# Cavity coupling and the reaction energy of Be + H₂

An optical cavity raises the ground-state energy of a molecule, because the molecule's fluctuating dipole couples to the cavity field. For Be + H₂ → BeH₂, reactants and product are raised by different amounts, so the reaction energy changes too. The figure also lets us estimate something it doesn't plot: how much weaker the reactants' coupling must be for that change to vanish.

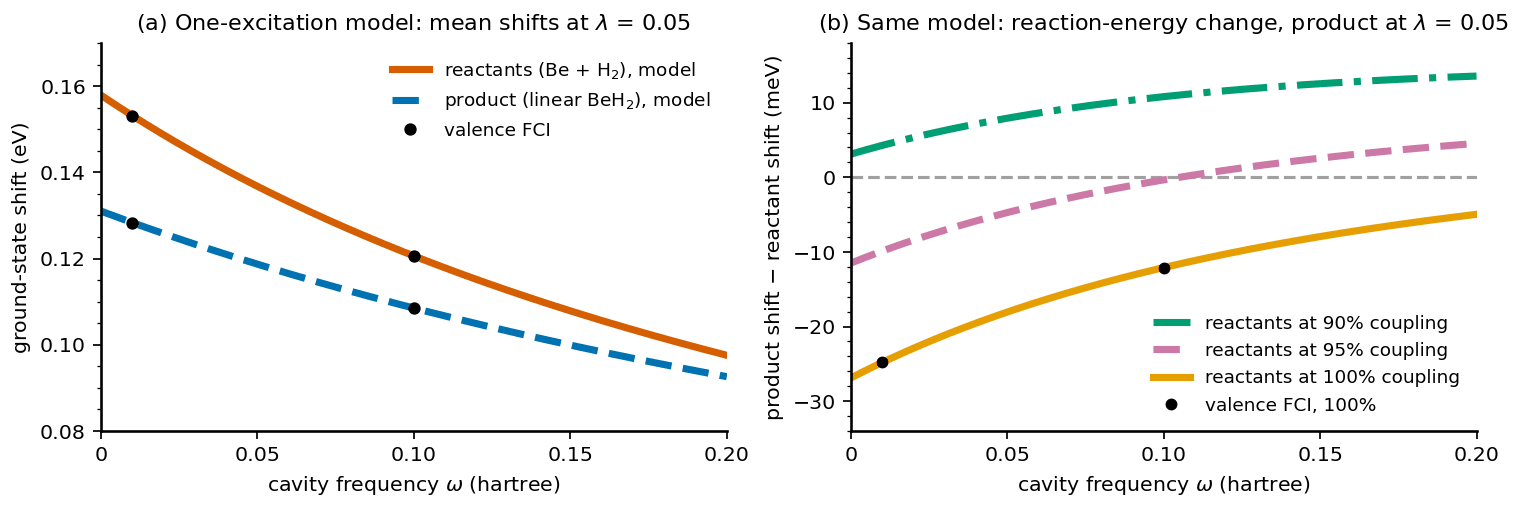

**Description.** Two panels share a horizontal axis, the cavity frequency, from 0 to 0.20 hartree (5.4 eV).

Panel (a) shows the energy shifts in eV, averaged over orientation, at coupling strength λ = 0.05 atomic units. Both curves fall and gradually flatten. The solid orange reactant curve starts at 0.158 and ends near 0.098. The dashed blue product curve stays below it, from 0.131 to about 0.093, so the gap narrows steadily. Two black dots on each curve, at 0.01 and 0.10 hartree, mark full configuration interaction for the valence electrons, with fixed nuclei. The curves are a simpler model that places all the dipole strength of each system at one excitation energy.

Panel (b) shows product shift minus reactant shift, in meV. Three curves rise and flatten without crossing one another. The lowest, solid amber, has equal coupling on both sides; it climbs from −27 to −5 and carries two black dots. The middle one, dashed pink, has the reactants at 95% coupling. It climbs from about −11.5 to nearly +5, crossing the grey zero line just right of mid-axis. The highest, dash-dotted teal, has them at 90% and rises from +3 to +14.

**Meaning.** Below zero, the cavity makes the reaction more exothermic. The reactants have the larger dipole fluctuations, hence the higher start in panel (a). Their dipole strength also lies at lower excitation energies, hence the steeper fall.

**The estimate.** Follow the zero line across panel (b). Where a curve meets it, that curve's coupling leaves the reaction energy unchanged. Elsewhere we can interpolate, because at any one frequency the three curves are almost evenly spaced.

At the left edge, zero lies about a fifth of the way down from teal to pink, so the balance is near 91%. Where pink crosses, it is 95%. At the right edge, the line runs between pink and amber: how far down does it lie, and what coupling does that give?

Panel (a) provides a check. Shifts grow as the square of the coupling, so the balance fraction is the square root of product shift over reactant shift. The right-edge heights give about 0.97, matching a zero line halfway between pink and amber. Where the reaction change is small, a slight coupling mismatch reverses its sign.

The balance point also depends on the electronic basis set, which is small here. At 0.10 hartree, estimates in a larger basis give shifts of about 0.112 and 0.134 eV, moving the balance from 95% to about 91%.